# Does clamping make the transition continuous? Notes on a KNbO₃-type film on DyScO₃

## The data and the question

I want to know whether the out-of-plane polarisation of a clamped film grows continuously from zero on cooling, although the same crystal, left free, jumps. The setting is a KNbO₃ film on DyScO₃. The numbers below were made for this exercise and rounded as data are, in the form that a calculation at fixed polarisation would give them. What I infer from them belongs to this model film and is no measured property of KNbO₃.

All data refer to one temperature, $T_f$, at which the initial stiffness $E/P$ of the unpolarised film, taken as $P\to0$, is zero. Whether $T_f$ is also the transition temperature is part of the question.

Field $E$ that holds the polarisation $P$ in the **free** crystal:

| Point | $P$ (C/m²) | $E$ (kV/cm) |
|---|---|---|
| 1 | 0.1 | 226 |
| 2 | 0.2 | 410 |
| 3 | 0.3 | 725 |

Mechanical data:

- Free crystal at $P_3$: in-plane strain $S_3=$ −0.362 %, relative to the unpolarised free crystal.
- Clamped film at $P=0$: in-plane stress $\sigma_0=$ −1.48 GPa.
- Clamped film at $P_3$: in-plane stress $\sigma_3=$ −0.29 GPa.

One more value is kept back as a check: the clamped film needs 100 kV/cm at $P_2$.

The standard errors, rounding included, are 1 kV/cm for each field, 0.003 % for the strain (in the same unit as the strain itself) and 0.02 GPa for each stress. I take these errors as independent. In addition, all polarisations share one scale factor, known to 2 %.

## Model and conventions

I take a cubic parent crystal with its cube axes along the film normal and the two in-plane directions. The polarisation $P$ is uniform and points along the normal; its in-plane components are zero. $E$ is the field inside the material. Tensile stress is positive, and the normal and shear stresses vanish. The substrate is rigid and imposes the same strain $u_m$ along both in-plane axes, measured from the unpolarised free crystal at $T_f$.

Per unit volume, the Gibbs energy is

$$G=a_1P^2+a_{11}P^4+a_{111}P^6-\tfrac12 s_{11}(\sigma_1^2+\sigma_2^2)-s_{12}\sigma_1\sigma_2-Q_{12}P^2(\sigma_1+\sigma_2),$$

with $dG=E\,dP-S_1d\sigma_1-S_2d\sigma_2$. The coefficients $a_1$, $a_{11}$ and $a_{111}$ are therefore those of the stress-free crystal, and no factorials are absorbed in them. The compliances $s_{11}$ and $s_{12}$ are taken at constant polarisation.

The unknowns are $a_1$, $a_{11}$, $a_{111}$, $Q_{12}$, the sum $s=s_{11}+s_{12}$, and $u_m$. I have six data for them: three fields, one strain and two stresses.

## What clamping does to the energy

Differentiating $G$ with respect to $\sigma_1$ gives

$$S_1=s_{11}\sigma_1+s_{12}\sigma_2+Q_{12}P^2,$$

and $S_2$ follows by exchanging the indices. I set $S_1=S_2=u_m$ and subtract the two equations, which leaves $(s_{11}-s_{12})(\sigma_1-\sigma_2)=0$. Elastic stability requires $s_{11}>s_{12}$, so both stresses equal

$$\sigma(P)=\frac{u_m-Q_{12}P^2}{s}.$$

At fixed strain the energy to minimise is the Legendre transform $F=G+S_1\sigma_1+S_2\sigma_2$. The stress terms of $G$ add up to $-s\sigma^2-2Q_{12}P^2\sigma$, and the transform adds $2u_m\sigma$. Since $u_m-Q_{12}P^2=s\sigma$, their total is $s\sigma^2$, and

$$F=a_1P^2+a_{11}P^4+a_{111}P^6+\frac{(u_m-Q_{12}P^2)^2}{s}.$$

Expanding the square, I read off

$$a_1^*=a_1-\frac{2u_mQ_{12}}{s},\qquad a_{11}^*=a_{11}+\frac{Q_{12}^2}{s},\qquad a_{111}^*=a_{111}.$$

The misfit strain moves the quadratic coefficient and leaves the quartic one alone. The quartic coefficient is raised by

$$\Delta=\frac{Q_{12}^2}{s},$$

which is positive for $Q_{12}\neq0$: an equal biaxial stress stores the elastic energy $s\sigma^2$, so stability demands $s>0$.

## When the onset is continuous

I assume $a_{111}>0$, which the data must confirm, and let $a_1^*$ fall through zero on cooling while the higher coefficients stay fixed. With $x=P^2$, the polarisation-dependent part of the film energy is $a_1^*x+a_{11}^*x^2+a_{111}x^3$.

**Case $a_{11}^*\ge0$.** For $a_1^*\ge0$ every term is non-negative and the last is positive for $x>0$, so the minimum is at $P=0$. For $a_1^*<0$ the stationarity condition $a_1^*+2a_{11}^*x+3a_{111}x^2=0$ has one positive root,

$$P^2=\frac{-a_{11}^*+\sqrt{a_{11}^{*2}-3a_1^*a_{111}}}{3a_{111}}.$$

It tends to zero with $a_1^*$, so the transition is continuous and lies at $a_1^*=0$. For $a_{11}^*>0$ the growth starts as $P^2\simeq-a_1^*/(2a_{11}^*)$. For $a_{11}^*=0$, the tricritical case, it follows $P^2=\sqrt{-a_1^*/(3a_{111})}$.

**Case $a_{11}^*<0$.** The energy can be written as

$$x\left[a_{111}\left(x+\frac{a_{11}^*}{2a_{111}}\right)^2+a_1^*-\frac{a_{11}^{*2}}{4a_{111}}\right].$$

On cooling it first reaches zero away from $x=0$ when $a_1^*=a_{11}^{*2}/(4a_{111})$, at $x=-a_{11}^*/(2a_{111})$. The polarisation jumps there, before $a_1^*$ has reached zero.

The criterion for a continuous transition is thus

$$a_{11}+\frac{Q_{12}^2}{s_{11}+s_{12}}\ge0\quad\text{at } a_1^*=0,$$

with equality marking the tricritical point. The same argument without stars applies to the free crystal, whose transition is of first order if $a_{11}<0$.

## Inverting the fields

In the free crystal $E=\partial G/\partial P$ at zero stress. Dividing by $P$ makes the problem linear:

$$y\equiv\frac EP=2a_1+4a_{11}x+6a_{111}x^2,\qquad x=P^2.$$

Three points fix this parabola. I use the divided differences

$$y_{12}=\frac{y_2-y_1}{x_2-x_1},\qquad y_{23}=\frac{y_3-y_2}{x_3-x_2},\qquad y_{123}=\frac{y_{23}-y_{12}}{x_3-x_1}.$$

The parabola is $y_1+y_{12}(x-x_1)+y_{123}(x-x_1)(x-x_2)$. Comparing powers of $x$ gives

$$6a_{111}=y_{123},\qquad 4a_{11}=y_{12}-(x_1+x_2)y_{123},\qquad 2a_1=y_1-x_1y_{12}+x_1x_2y_{123}.$$

The data yield

- $a_1=$ 1.20 × 10⁸ J m C⁻²,
- $a_{11}=$ −3.99 × 10⁸ J m⁵ C⁻⁴,
- $a_{111}=$ 2.99 × 10⁹ J m⁹ C⁻⁶.

So $a_{111}$ is positive, as the criterion needs, and $a_{11}$ is negative. I also find $a_1>a_{11}^2/(4a_{111})$, so the free crystal is still unpolarised at $T_f$. If $a_1$ falls on cooling and the other two coefficients keep their values down to the free crystal's transition, that transition lies below $T_f$ and is of first order. The polarisation then jumps to $\sqrt{-a_{11}/(2a_{111})}=$ 0.258 C/m², which lies between my second and third points.

## Inverting strain and stress

At zero stress the strain is $Q_{12}P^2$, hence $Q_{12}=S_3/P_3^2$. In the film the stress changes by $\sigma_3-\sigma_0=-Q_{12}P_3^2/s$ between $P=0$ and $P_3$, hence

$$s=-\frac{S_3}{\sigma_3-\sigma_0},\qquad u_m=s\sigma_0.$$

Numerically,

- $Q_{12}=$ −0.0402 m⁴ C⁻²,
- $s_{11}+s_{12}=$ 3.04 × 10⁻¹² Pa⁻¹,
- $u_m=$ −0.450 %.

The film is under compression. For the criterion I can skip the separate values, because

$$\Delta=\frac{Q_{12}^2}{s}=-\frac{S_3(\sigma_3-\sigma_0)}{P_3^4}.$$

The free strain and the clamped stress change have opposite signs, so $\Delta$ comes out positive: 5.32 × 10⁸ J m⁵ C⁻⁴. Adding the free coefficient gives

$a_{11}^*=$ 1.33 × 10⁸ J m⁵ C⁻⁴.

The sum is positive. It is a difference between two larger magnitudes, so I need its error before I trust the sign.

## How the errors carry through

I propagate to first order and start with the fields. Written as a weighted sum, $4a_{11}=\sum_i w_iy_i$ with

$$w_1=-\frac{x_2+x_3}{(x_1-x_2)(x_1-x_3)},$$

and the other two weights follow by cyclic exchange of the indices. An error $\delta E$ in one field makes an error $\delta E/P_i$ in $y_i$. Therefore

$$\delta_E a_{11}^*=\frac14\left[\sum_i\left(\frac{w_i\,\delta E}{P_i}\right)^2\right]^{1/2}.$$

This is 1.6 × 10⁷ J m⁵ C⁻⁴. The largest of the three terms comes from point 1, where the polarisation is smallest; a better field there would help most.

For the mechanical part, $\Delta$ is a product of the strain and a difference of two stresses, so

$$\frac{\delta_m\Delta}{\Delta}=\left[\left(\frac{\delta S}{S_3}\right)^2+\frac{2\,\delta\sigma^2}{(\sigma_3-\sigma_0)^2}\right]^{1/2}.$$

This contributes 1.3 × 10⁷ J m⁵ C⁻⁴. A common offset in both stresses cancels from $\Delta$. It does not cancel from $a_1^*=a_1-2Q_{12}\sigma_0$, which an offset $\delta$ in the stresses moves by $-2Q_{12}\delta$.

The polarisation scale needs separate treatment, since it acts on every point at once. Let the recorded polarisations be $\lambda$ times the true ones. The fields are recorded correctly, so $4a_{11}P^3$ must keep its value, and the true coefficient is $\lambda^3$ times the inferred one. In $\Delta$ the strain and stress are fixed while $P^4$ changes, so the true $\Delta$ is $\lambda^4$ times the inferred one. The true sum is

$$a_{11}^{*,\mathrm{true}}=\lambda^3a_{11}+\lambda^4\Delta.$$

Its derivative at $\lambda=1$ is $3a_{11}+4\Delta=3a_{11}^*+\Delta$, so

$$\delta_\lambda a_{11}^*=(3a_{11}^*+\Delta)\,\delta\lambda.$$

The result is 1.9 × 10⁷ J m⁵ C⁻⁴, the largest of the three contributions. The term $\Delta\,\delta\lambda$ survives even where $a_{11}^*$ vanishes: near the tricritical point a scale error can change the verdict. Here the verdict would change if $\lambda$ were below $-a_{11}/\Delta=$ 0.750.

The three contributions are independent and add in quadrature:

$a_{11}^*=$ 1.33 × 10⁸ ± 2.8 × 10⁷ J m⁵ C⁻⁴.

The value is 4.8 standard errors above zero.

In the misfit strain $u_m=s\sigma_0$ the errors of the two factors are correlated, because $s$ also depends on $\sigma_0$. From $u_m=-S_3\sigma_0/(\sigma_3-\sigma_0)$, the stress $\sigma_0$ enters twice, and

$$\frac{\partial\ln|u_m|}{\partial\sigma_0}=\frac{\sigma_3}{\sigma_0(\sigma_3-\sigma_0)},\qquad \frac{\partial\ln|u_m|}{\partial\sigma_3}=-\frac1{\sigma_3-\sigma_0}.$$

The two effects of $\sigma_0$ partly cancel. Combined with the relative strain error, these derivatives give $u_m=$ −0.450 ± 0.0086 %. The polarisation scale drops out of this quantity.

## Two checks

**The initial stiffness.** By the definition of $T_f$, $a_1^*$ should vanish. I did not use this condition in the inversion. The data give

$$a_1^*=a_1-2Q_{12}\sigma_0,$$

which is 1.0 × 10⁶ J m C⁻², with a standard error of 2.0 × 10⁶ J m C⁻² from the independent errors alone. The residual is smaller than its error, so the data agree with the definition.

**The field kept back.** At fixed strain $\partial F/\partial P$ equals $\partial G/\partial P$ at the stress $\sigma(P)$, because the terms from the change of stress cancel in the Legendre transform. The film field is therefore

$$E_{\rm film}(P)=E_{\rm free}(P)-4Q_{12}P\,\sigma(P).$$

For $P_2$ I interpolate the stress linearly in $P^2$, as the model requires:

$$\sigma(P_2)=(1-r)\sigma_0+r\sigma_3,\qquad r=\frac{P_2^2}{P_3^2}.$$

This predicts 104 kV/cm, against the given 100 kV/cm. With $q=4Q_{12}P_2$, the independent errors of the difference combine to

$$\left[2\,\delta E^2+\left(q\,\sigma(P_2)\frac{\delta S}{S_3}\right)^2+q^2\left((1-r)^2+r^2\right)\delta\sigma^2\right]^{1/2},$$

where the factor 2 counts the free field and the film field. This is 5.4 kV/cm, and the discrepancy is smaller. The prediction is the same number that $2a_1^*P+4a_{11}^*P^3+6a_{111}P^5$ gives at $P_2$, so the check tests the film coefficients as a set.

With growing $P^2$ the stiffness $E/P$ of the free crystal first falls, while that of the clamped film rises from the start; the initial slopes are $4a_{11}$ and $4a_{11}^*$, so their signs are those of the quartic coefficients. Both curves are calculated from the inferred coefficients at $T_f$, the film's at the fixed misfit strain $u_m=$ −0.450 %. The points are the three free-crystal fields and the film field kept back, each divided by its polarisation.

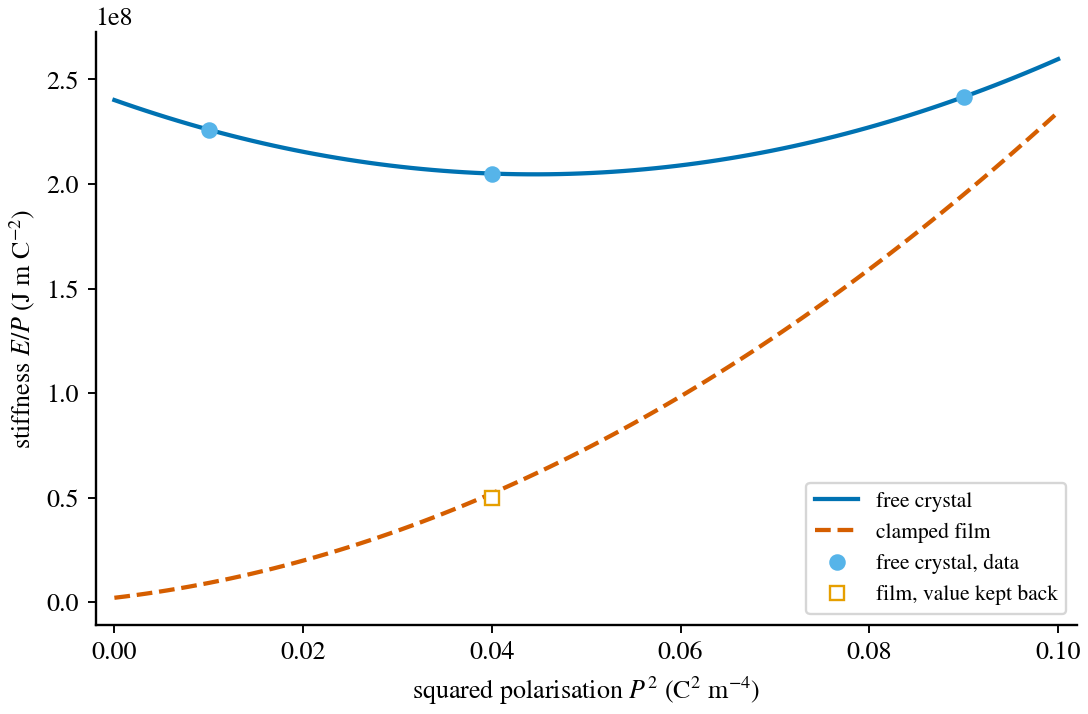

## What I conclude

The free model crystal has a negative quartic coefficient and a first-order transition under the stated constancy of $a_{11}$ and $a_{111}$. Clamping adds $Q_{12}^2/(s_{11}+s_{12})$ and makes the coefficient positive at $T_f$, by more than four standard errors. With $a_{111}>0$ the film's transition is then continuous, and $T_f$ is its transition temperature. The misfit strain sets where $a_1^*$ vanishes; the order of the transition follows from the sign of $a_{11}+Q_{12}^2/(s_{11}+s_{12})$ there.